APPENDIX: ERROR BOUNDS OF THE UNILATERAL GAIN APPROXIMATION

1. Premises and statement

A linear two-port is described at one angular frequency ω by its scattering matrix, with elements S11, S12, S21 and S22. Port 1 is the input and port 2 the output. The time factor is exp(jωt), phasors are root-mean-square values, and an asterisk after a symbol denotes the complex conjugate. The reference resistance Z0 is real, positive and equal at both ports.

The premises are:

(i) |S11| < 1 and |S22| < 1.
(ii) S21 ≠ 0.
(iii) The source and load impedances Zs and ZL have positive real parts.
(iv) The two-port with its source and load is stable, so that a sinusoidal steady state exists.

Let GT be the transducer gain, defined as the power delivered to the load divided by the available power of the source. Let GTU be the value that the formula for GT takes when S12 is replaced by zero while S11, S21, S22 and both terminations are kept. Define

u = |S11 S22 S12 S21| / [(1 − |S11|²)(1 − |S22|²)].   (1)

If the terminations have the reflection coefficients Γs = S11* and ΓL = S22*, and if u < 1, then

1/(1 + u)² ≤ GT/GTU ≤ 1/(1 − u)².   (2)

The condition u < 1 is a premise of its own. At fixed S11 and S22, both nonzero, u is proportional to |S12 S21|, and premise (i) sets no limit to that product.

2. Waves, source and load

Let Vk be the voltage at port k and Ik the current flowing into the two-port there. The incident and outgoing wave amplitudes are

ak = (Vk + Z0 Ik)/(2√Z0),   bk = (Vk − Z0 Ik)/(2√Z0).   (3)

Adding and subtracting these definitions gives

Vk = √Z0 (ak + bk),   Ik = (ak − bk)/√Z0.   (4)

The average power entering port k is Re(Vk Ik*). By (4),

Vk Ik* = (ak + bk)(ak* − bk*) = |ak|² − |bk|² + (ak* bk − ak bk*).

The last bracket is a number minus its own conjugate, hence imaginary. The power entering port k is therefore |ak|² − |bk|².

The source has the open-circuit voltage E and the impedance Zs, so V1 = E − Zs I1. Substituting (4) and multiplying by √Z0 gives

Z0(a1 + b1) + Zs(a1 − b1) = E√Z0.

Solving for a1,

a1 = bs + Γs b1,   (5)
Γs = (Zs − Z0)/(Zs + Z0),   bs = E√Z0/(Zs + Z0).

At the output the current into the load is −I2, so V2 = −ZL I2. The same substitution gives Z0(a2 + b2) = −ZL(a2 − b2), and hence

a2 = ΓL b2,   ΓL = (ZL − Z0)/(ZL + Z0).   (6)

For an impedance Z with real part R and reflection coefficient Γ = (Z − Z0)/(Z + Z0),

1 − |Γ|² = (|Z + Z0|² − |Z − Z0|²)/|Z + Z0|² = 4 Z0 R/|Z + Z0|².   (7)

Premise (iii) thus implies |Γs| < 1 and |ΓL| < 1.

The available power of the source is the largest power it can deliver to a passive load. With Zs = Rs + jXs, a load R + jX' receives |E|² R/[(Rs + R)² + (Xs + X')²]. At fixed R this is largest for X' = −Xs. The remaining function |E|² R/(Rs + R)² equals |E|²/[4Rs + (R − Rs)²/R], which is largest for R = Rs. The available power is therefore |E|²/(4Rs). From (5) and (7),

|bs|²/(1 − |Γs|²) = [|E|² Z0/|Zs + Z0|²] · [|Zs + Z0|²/(4 Z0 Rs)] = |E|²/(4Rs),

so that

Pav = |bs|²/(1 − |Γs|²).   (8)

3. The transducer gain

The scattering matrix relates the waves by

b1 = S11 a1 + S12 a2,   b2 = S21 a1 + S22 a2.   (9)

Inserting (5) and (6) and collecting the outgoing waves on the left gives two linear equations:

(1 − S11 Γs) b1 − S12 ΓL b2 = S11 bs,
−S21 Γs b1 + (1 − S22 ΓL) b2 = S21 bs.

Their determinant is

D = (1 − S11 Γs)(1 − S22 ΓL) − S12 S21 Γs ΓL.   (10)

A vanishing D would leave the driven steady state undetermined or nonexistent, so premise (iv) implies D ≠ 0. Cramer's rule then gives

b2 = [(1 − S11 Γs) S21 + S21 Γs S11] bs/D = S21 bs/D.   (11)

The two terms containing S11 in the numerator cancel. The power delivered to the load is the power leaving port 2,

PL = |b2|² − |a2|² = |b2|² (1 − |ΓL|²).

Dividing by (8) and inserting (11) yields

GT = |S21|² (1 − |Γs|²)(1 − |ΓL|²)/|D|².   (12)

4. The unilateral gain and its maximum

Replacing S12 by zero turns D into the product (1 − S11 Γs)(1 − S22 ΓL). Hence

GTU = |S21|² · (1 − |Γs|²)/|1 − S11 Γs|² · (1 − |ΓL|²)/|1 − S22 ΓL|².   (13)

By premise (i) and the inequalities after (7), neither denominator vanishes. The source reflection enters through one factor and the load reflection through another, so each can be maximised separately. For complex S and Γ, expansion gives

|1 − SΓ|² = 1 − 2 Re(SΓ) + |S|²|Γ|²,
(1 − |S|²)(1 − |Γ|²) = 1 − |S|² − |Γ|² + |S|²|Γ|².

Subtracting the second line from the first,

|1 − SΓ|² − (1 − |S|²)(1 − |Γ|²) = |S|² + |Γ|² − 2 Re(SΓ) = |Γ − S*|².   (14)

The right side is nonnegative and vanishes precisely when Γ = S*. Dividing by the positive quantity |1 − SΓ|²(1 − |S|²) shows that

(1 − |Γ|²)/|1 − SΓ|² ≤ 1/(1 − |S|²),

with equality precisely when Γ = S*. The choice Γs = S11*, ΓL = S22* therefore maximises GTU, and the maximum is

GTU = |S21|²/[(1 − |S11|²)(1 − |S22|²)].   (15)

This explains the choice of terminations in the statement: they are the optimum of the unilateral formula. Both gains in (2) are evaluated with these same terminations.

5. The ratio of the two gains

Dividing (12) by (13) cancels |S21|² and both termination factors in the numerators. What remains is

GT/GTU = |(1 − S11 Γs)(1 − S22 ΓL)|²/|D|².

Taking the product (1 − S11 Γs)(1 − S22 ΓL) out of D gives

GT/GTU = 1/|1 − X|²,   (16)
X = S12 S21 Γs ΓL/[(1 − S11 Γs)(1 − S22 ΓL)].   (17)

This holds for all terminations that satisfy the premises. The whole effect of reverse transmission on the gain is contained in the single complex number X.

For Γs = S11* and ΓL = S22*, the products S11 Γs and S22 ΓL become |S11|² and |S22|², and

X = S12 S21 S11* S22*/[(1 − |S11|²)(1 − |S22|²)].   (18)

The denominator is real and positive. Conjugation does not change a modulus, so comparison with (1) gives |X| = u.

6. The bounds

The triangle inequality gives |1 − X| ≤ 1 + |X| = 1 + u. The reverse triangle inequality gives |1 − X| ≥ 1 − |X| = 1 − u. Since u < 1, the lower limit is positive, and the inequalities may be squared:

(1 − u)² ≤ |1 − X|² ≤ (1 + u)².

All three members are positive, so taking reciprocals reverses their order. With (16) this is the stated result (2).

The premise u < 1 also ensures D ≠ 0 at the frequency considered, because |1 − X| ≥ 1 − u > 0. It makes no statement about other frequencies, which is why stability appears separately as premise (iv).

7. Phase, sharpness and reference planes

Write X = u exp(jφ). For nonzero S11, S22 and S12, equation (18) gives, up to multiples of a full turn,

φ = arg S12 + arg S21 − arg S11 − arg S22.   (19)

Since |1 − u exp(jφ)|² = (1 − u cos φ)² + u² sin² φ, the ratio is

GT/GTU = 1/(1 − 2u cos φ + u²).   (20)

At φ = 0 the ratio equals the upper bound in (2), and at φ = π it equals the lower bound. If the four moduli are known and the phases are not, neither bound can be tightened: a change in the phase of S12 brings φ to either value without changing u.

For u > 0, the ratio exceeds 1 when u² < 2u cos φ, which means cos φ > u/2. The true gain can thus be larger than the maximum (15) of the unilateral formula. There is no contradiction, because (15) is the maximum of a different function of the terminations, the one with S12 replaced by zero.

The phase φ does not depend on where the reference planes lie along matched lossless lines. Adding such lines of electrical lengths θ1 at port 1 and θ2 at port 2 multiplies S11 by exp(−2jθ1), S22 by exp(−2jθ2), and the product S12 S21 by exp(−2jθ1 − 2jθ2). In (18) the conjugates S11* and S22* contribute exp(+2jθ1) and exp(+2jθ2), so all added phases cancel. With the terminations chosen anew as the conjugates of the shifted reflection coefficients, X, u and the gain ratio remain the same.

8. Meaning at the input port

The number X can also be read from the change that the load produces in the input reflection coefficient. With a2 = ΓL b2, the second equation of (9) gives b2 = S21 a1/(1 − S22 ΓL). The first then gives

Γin = b1/a1 = S11 + S12 S21 ΓL/(1 − S22 ΓL).   (21)

For ΓL = S22* the second term is S12 S21 S22*/(1 − |S22|²). Multiplying the difference Γin − S11 by S11*/(1 − |S11|²) reproduces (18):

X = S11* (Γin − S11)/(1 − |S11|²).   (22)

It follows that

1 − S11* Γin = 1 − |S11|² − S11*(Γin − S11) = (1 − |S11|²)(1 − X).   (23)

The left side is the factor 1 − Γs Γin that governs the wave entering port 1, since a1 = bs + Γs Γin a1 gives a1 = bs/(1 − Γs Γin). Without reverse transmission the factor would be 1 − |S11|². The ratio of the incident wave with feedback to the one without it is therefore 1/(1 − X), and its squared modulus is the gain ratio (16).

9. Limits in decibels and a design criterion

Let δ = 10 log10(GT/GTU) be the gain error in decibels. By (16), δ = −20 log10|1 − X|, and (2) becomes

−20 log10(1 + u) ≤ δ ≤ −20 log10(1 − u).   (24)

The sum of the two limits is −20 log10(1 − u²), which is positive for 0 < u < 1. The upper limit therefore lies farther from zero than the lower one. If |δ| must not exceed a tolerance of t decibels, it suffices to require −20 log10(1 − u) ≤ t. Solving for u gives

u ≤ 1 − 10^(−t/20).   (25)

This criterion uses the moduli of the scattering parameters and needs none of their phases.

The plot below shows the two limits in (24) as functions of u, with the terminations Γs = S11* and ΓL = S22*. Both start from zero, but the upper limit steepens with increasing u while the lower one flattens. At u = 1/2 they have reached 6.02 dB and −3.52 dB.

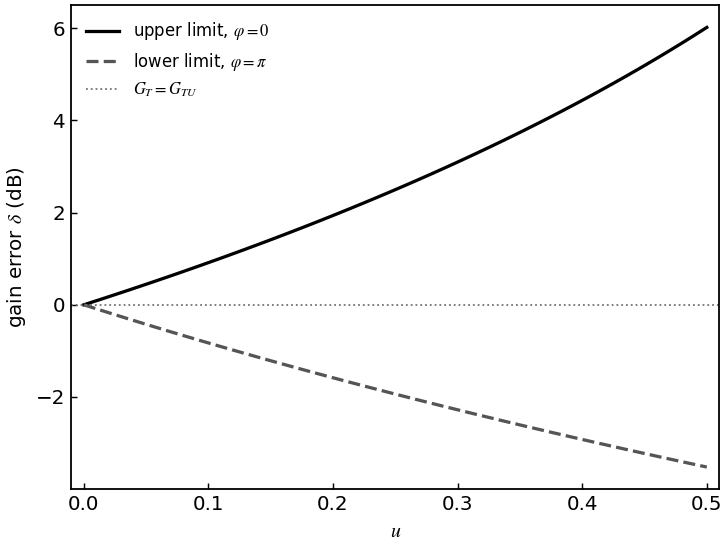

10. Other terminations covered by the same bounds

The bounds extend to terminations that reflect less than the conjugate choice. Suppose |Γs| ≤ |S11| and |ΓL| ≤ |S22|. Then

|Γs|/|1 − S11 Γs| ≤ |Γs|/(1 − |S11||Γs|),

because |1 − S11 Γs| ≥ 1 − |S11||Γs| > 0. The function r/(1 − pr), with 0 ≤ p < 1 and 0 ≤ r ≤ p, has the derivative 1/(1 − pr)², which is positive. Its largest value on this interval is therefore reached at r = p. With p = |S11| this gives

|Γs|/|1 − S11 Γs| ≤ |S11|/(1 − |S11|²).

The same argument holds at the output. Multiplying the two inequalities by each other and by |S12 S21| shows that the number X of (17) satisfies |X| ≤ u. The steps of Section 6 then give

1/(1 + u)² ≤ 1/(1 + |X|)² ≤ GT/GTU ≤ 1/(1 − |X|)² ≤ 1/(1 − u)².

Here GT and GTU both refer to the terminations actually used. If either termination equals Z0, then Γs or ΓL is zero, X vanishes, and GT = GTU whatever the value of S12.

11. Numerical illustration: a cascode CMOS amplifier at 5 GHz

The amplifier is a model whose scattering parameters at 5 GHz are assumed, with an assumed reference resistance of 50 Ω. Premise (iv) is also assumed for it. The parameters are:

S11: modulus 0.60, angle −70°
S21: modulus 4.0, angle 110°
S12: modulus 0.010, angle 40°
S22: modulus 0.70, angle −40°

The terminations follow from Γs = S11* and ΓL = S22*. Inverting the definition of a reflection coefficient gives Z = Z0(1 + Γ)/(1 − Γ), hence

Zs = (33.7 + j 59.4) Ω,
ZL = (61.1 + j 108) Ω.

Both reactances are positive. At this frequency each impedance can be represented by a resistance in series with an inductance equal to the reactance divided by ω. The inductances are 1.89 nH at the source and 3.43 nH at the load.

Equation (15) gives the unilateral gain GTU = 49.0, or 16.9 dB. Equation (1) gives

u = 0.0515,

which satisfies u < 1. The bounds on the ratio are

0.9045 ≤ GT/GTU ≤ 1.111,

and in decibels

−0.436 dB ≤ δ ≤ 0.459 dB.

The moduli alone thus place the true gain between 16.47 dB and 17.36 dB. For a prescribed tolerance of 0.5 dB, criterion (25) allows u up to 0.0559, and the model amplifier meets it.

Since the phases are also assumed here, the position within the interval can be calculated. Equation (19) gives φ = 260°, with cos φ = −0.174. Equation (20) then yields GT/GTU = 0.9799, or δ = −0.0882 dB. The ratio lies between the bounds and below 1, in agreement with cos φ < u/2.

A calculation with voltages and currents tests the result without using (12). Write a, b, V and I for the column vectors of the port quantities, and 1 for the unit matrix. From b = S a and (4), V = Z I with Z = Z0(1 + S)(1 − S)⁻¹, where 1 − S is invertible for the assumed values. The circuit equations V1 = E − Zs I1 and V2 = −ZL I2 determine I2. With RL the real part of ZL, the gain is GT = 4 Rs RL |I2|²/|E|² = 48.03. Equation (12) gives GT = 48.03, so the true gain of the model amplifier is 16.82 dB.